\section*{Inferring the shear strength of a bond interface from junction growth}

\subsection*{The readings}

A gold stud is pressed onto a contaminated aluminium pad with a constant normal load $W=400$~mN. A tangential force $T$ is then raised from zero until the stud slides, and the real contact area $A$ is read along the way. The readings are made up for this exercise and rounded as data are, so everything inferred from them describes a model contact, not gold or aluminium as materials.

\begin{center}
\begin{tabular}{lcc}
\hline
State & $T$ (mN) & $A$ ($\mu$m$^2$) \\
\hline
Normal load alone, area $A_0$ & 0 & 1906 \\
First intermediate reading & 20.0 & 1924 \\
Second intermediate reading & 30.0 & 1955 \\
Onset of sliding, $T_s$ and $A_s$ & 42.0 & 1996 \\
\hline
\end{tabular}
\end{center}

The standard uncertainties are $\sigma_A=4$~$\mu$m$^2$ for each area, $\sigma_T=0.4$~mN for each nonzero tangential force and $\sigma_W=2$~mN for the load. The reading errors are taken as independent, with zero mean. The task is to find the yield parameters of the contact and the strength of its interface, each with its uncertainty.

\subsection*{The forward model}

Let $p=W/A$ be the mean pressure and $t=T/A$ the mean shear stress. The model has three premises.

First, the contact yields when
\begin{equation}
p^2+Bt^2=p_0^2 ,
\label{eq:yield}
\end{equation}
where the yield pressure $p_0$ and the dimensionless coefficient $B$ are positive constants. Setting $p=0$ defines the bulk shear limit $k=p_0/\sqrt{B}$.

Second, the contact is already at yield under $W$ alone, and as $T$ rises its area grows just enough to keep the stresses on the curve (\ref{eq:yield}).

Third, the contaminated interface carries at most the shear stress $\tau=fk$, with a constant $0<f<1$, and slides when $t$ reaches that value.

The first two premises give $A_0=W/p_0$ and $p_0^2A^2=W^2+BT^2$, so that
\begin{equation}
\frac{A}{A_0}=\sqrt{1+B\left(\frac{T}{W}\right)^2},
\qquad
t=\frac{p_0T}{\sqrt{W^2+BT^2}} .
\label{eq:growth}
\end{equation}
The slope $dt/dT=p_0W^2/(W^2+BT^2)^{3/2}$ is positive, and $t$ tends to $k$ as $T\to\infty$. The shear stress therefore reaches $fk$ at one finite force $T_s$.

Putting $t\le fk$ into (\ref{eq:yield}) gives $p\ge p_0\sqrt{1-f^2}$. At constant load $A/A_0=p_0/p$, so the growth is bounded:
\begin{equation}
\frac{A}{A_0}\le G\equiv\frac{A_s}{A_0}=\frac{1}{\sqrt{1-f^2}} .
\label{eq:bound}
\end{equation}
The force ratio at the onset of sliding equals $t/p$ there:
\begin{equation}
\mu\equiv\frac{T_s}{W}=\frac{f}{\sqrt{B}\,\sqrt{1-f^2}} .
\label{eq:mu}
\end{equation}

\subsection*{Inversion}

The forces give $\mu=0.105$, which does not fix $f$. Solving (\ref{eq:mu}) yields $f=\mu\sqrt{B}/\sqrt{1+B\mu^2}$, and the assumed trial values $B=3$ and $B=25$ reproduce the same sliding force with $f=0.18$ and $f=0.46$.

The areas remove this ambiguity, because (\ref{eq:bound}) contains neither $B$ nor $p_0$. For $A_s>A_0$ the unique solution is
\begin{equation}
p_0=\frac{W}{A_0},\qquad
f=\sqrt{1-\frac{1}{G^2}},\qquad
B=\frac{G^2-1}{\mu^2},
\label{eq:inverse}
\end{equation}
and the two shear strengths follow as
\begin{equation}
\tau=\frac{T_s}{A_s},\qquad
k=\frac{\tau}{f}=\frac{T_s}{\sqrt{A_s^2-A_0^2}} .
\label{eq:strengths}
\end{equation}
The first and last readings give $G=1.0472$. Hence $f=0.297$, $B=8.8$ and $p_0=209.9$~MPa, and the interface carries $\tau=21.04$~MPa against a bulk limit $k=70.9$~MPa.

\subsection*{How the errors carry through}

We work to first order in the reading errors and write $\delta\ln x=\delta x/x$. Differentiating $f^2=1-G^{-2}$ gives $f\,\delta f=G^{-2}\,\delta\ln G$, which defines an amplification factor $\Lambda$:
\begin{equation}
\delta\ln f=\Lambda\,\delta\ln G,\qquad
\Lambda=\frac{1-f^2}{f^2}=\frac{1}{G^2-1},
\label{eq:amp}
\end{equation}
with $\delta\ln G=\delta\ln A_s-\delta\ln A_0$. Here $\Lambda=10.3$. As $f\to0$, the growth $G-1$ vanishes as $f^2/2$ and $\Lambda$ diverges as $1/f^2$.

Logarithmic differentiation of the other expressions in (\ref{eq:inverse}) and (\ref{eq:strengths}), with $G^2/(G^2-1)=1+\Lambda$, gives
\begin{equation}
\begin{aligned}
\delta\ln p_0&=\delta\ln W-\delta\ln A_0,\\
\delta\ln\tau&=\delta\ln T_s-\delta\ln A_s,\\
\delta\ln B&=2(1+\Lambda)\,\delta\ln G-2\,\delta\ln T_s+2\,\delta\ln W,\\
\delta\ln k&=\delta\ln T_s+\Lambda\,\delta\ln A_0-(1+\Lambda)\,\delta\ln A_s .
\end{aligned}
\label{eq:sens}
\end{equation}
Let $e$ denote a relative standard uncertainty, so that $e_0=\sigma_A/A_0$, $e_s=\sigma_A/A_s$, $e_T=\sigma_T/T_s$ and $e_W=\sigma_W/W$. Variances of independent errors add, which gives $e_G=\sqrt{e_0^2+e_s^2}=0.29\,\%$ and
\begin{equation}
\begin{aligned}
e_{p_0}^2&=e_W^2+e_0^2,\qquad e_\tau^2=e_T^2+e_s^2,\qquad e_f=\Lambda e_G,\\
e_B^2&=4\left[(1+\Lambda)^2e_G^2+e_T^2+e_W^2\right],\\
e_k^2&=e_T^2+\Lambda^2e_0^2+(1+\Lambda)^2e_s^2 .
\end{aligned}
\label{eq:var}
\end{equation}

\begin{center}
\begin{tabular}{lccc}
\hline
Parameter & Estimate & Standard uncertainty & Relative (\%) \\
\hline
$p_0$ (MPa) & 209.9 & 1.1 & 0.54 \\
$\tau$ (MPa) & 21.04 & 0.20 & 0.97 \\
$f$ & 0.297 & 0.009 & 3.0 \\
$k$ (MPa) & 70.9 & 2.3 & 3.3 \\
$B$ & 8.8 & 0.6 & 6.9 \\
\hline
\end{tabular}
\end{center}

The parameters $p_0$ and $\tau$, whose errors contain no $\Lambda$, are the best determined. The other three depend on the difference of two nearly equal areas. By (\ref{eq:var}), reaching $e_f=1\,\%$ would require each area to be read to $\sigma_A=1.3$~$\mu$m$^2$.

The errors of $f$ and $B$ share the term $\delta\ln G$. The covariance of $\ln f$ and $\ln B$ is thus $2\Lambda(1+\Lambda)e_G^2$, and their correlation coefficient is
\begin{equation}
\rho=\frac{2(1+\Lambda)\,e_G}{e_B}=0.95 .
\end{equation}
A calculation that uses the inferred parameters has to keep their correlations. Treating $f$, $p_0$ and $B$ as independent in $\tau=fp_0/\sqrt{B}$ would give a relative uncertainty of $4.6\,\%$ instead of $0.97\,\%$.

\subsection*{Testing the model on the unused readings}

By (\ref{eq:growth}), $A^2$ is linear in $T^2$. The two end readings therefore predict the area $\hat A$ at any intermediate force:
\begin{equation}
\hat A^2=(1-u)A_0^2+uA_s^2,\qquad u=(T/T_s)^2 .
\end{equation}
The residual $r=A-\hat A$ depends on three areas and two forces. Differentiating with respect to each and adding the variances gives
\begin{equation}
\begin{aligned}
\sigma_r^2={}&\sigma_A^2\left[1+\frac{(1-u)^2A_0^2+u^2A_s^2}{\hat A^2}\right]\\
&+\sigma_T^2\,\frac{u^2(A_s^2-A_0^2)^2}{\hat A^2}\left(\frac{1}{T^2}+\frac{1}{T_s^2}\right).
\end{aligned}
\end{equation}
At $T=20.0$~mN the residual is $-2.8$~$\mu$m$^2$ with $\sigma_r=5.2$~$\mu$m$^2$. At $T=30.0$~mN it is $2.6$~$\mu$m$^2$ with $\sigma_r=5.1$~$\mu$m$^2$. Both lie within one standard uncertainty of zero, so the readings are consistent with (\ref{eq:growth}).

The plot below compares the four readings with the area given by (\ref{eq:growth}) up to the onset of sliding, at fixed $W=400$~mN and $A_0=1906$~$\mu$m$^2$. The curve for the inferred $B=8.8$ passes through the two end readings by construction and runs close to the two intermediate ones, which were not used to fix it. The trial values $B=3$ and $B=25$, with $f=0.18$ and $f=0.46$, slide at the same force $T_s=42.0$~mN but give too little and too much growth, respectively.

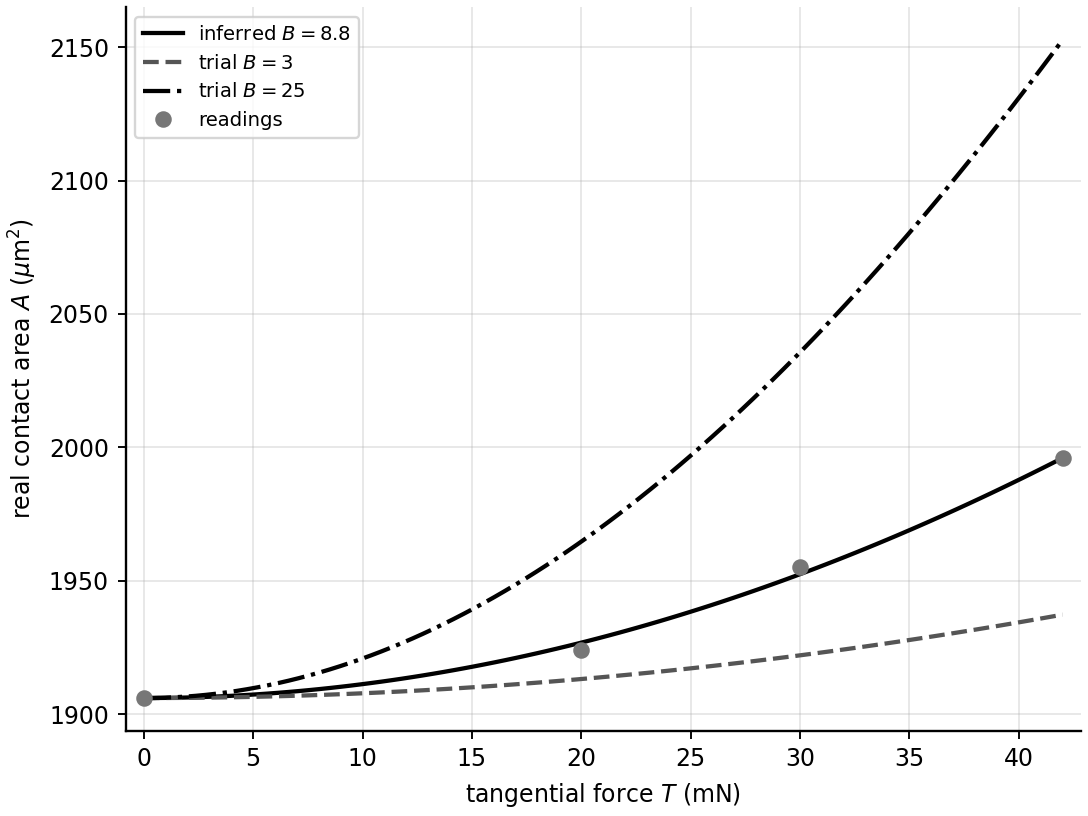

\subsection*{Systematic errors}

A calibration factor common to all areas cancels in $G$. It leaves $f$ and $B$ unchanged and divides $p_0$, $\tau$ and $k$ by that factor.

A change between the first and last readings does not cancel. Suppose that at sliding the load has drifted to $W'$ and the yield pressure has become $p_0'$, with the contact still at yield and $\tau=fp_0'/\sqrt{B}$. Then $A_s=W'/(p_0'\sqrt{1-f^2})$, and (\ref{eq:inverse}) returns the apparent value
\begin{equation}
f_{\mathrm{app}}=\sqrt{1-\frac{1-f^2}{(1+\varepsilon)^2}},\qquad
1+\varepsilon=\frac{W'}{W}\,\frac{p_0}{p_0'} .
\end{equation}
A rising load thus overstates $f$, and hardening understates it. For a true $f=0.297$, a change $\varepsilon=+1\,\%$ gives $f_{\mathrm{app}}=0.326$, and $\varepsilon=-1\,\%$ gives $0.264$. Each shift exceeds three standard uncertainties of $f$. To first order the relative bias is $\Lambda\varepsilon$, so it stays below the random error if $|\varepsilon|<e_G$.

\subsection*{Consequence for the bond}

With $f=0.297\pm0.009$, tangential loading enlarges the real area of this model contact by at most $(4.7\pm0.3)\,\%$ before it slides. A larger constant load scales $A_0$ and $A_s$ alike and leaves this percentage unchanged. By (\ref{eq:bound}), doubling the area through tangential loading requires $f\ge\sqrt{3}/2$. At the inferred $p_0$ and $B$, the interface would have to carry at least 61~MPa, which is 2.9 times its inferred strength.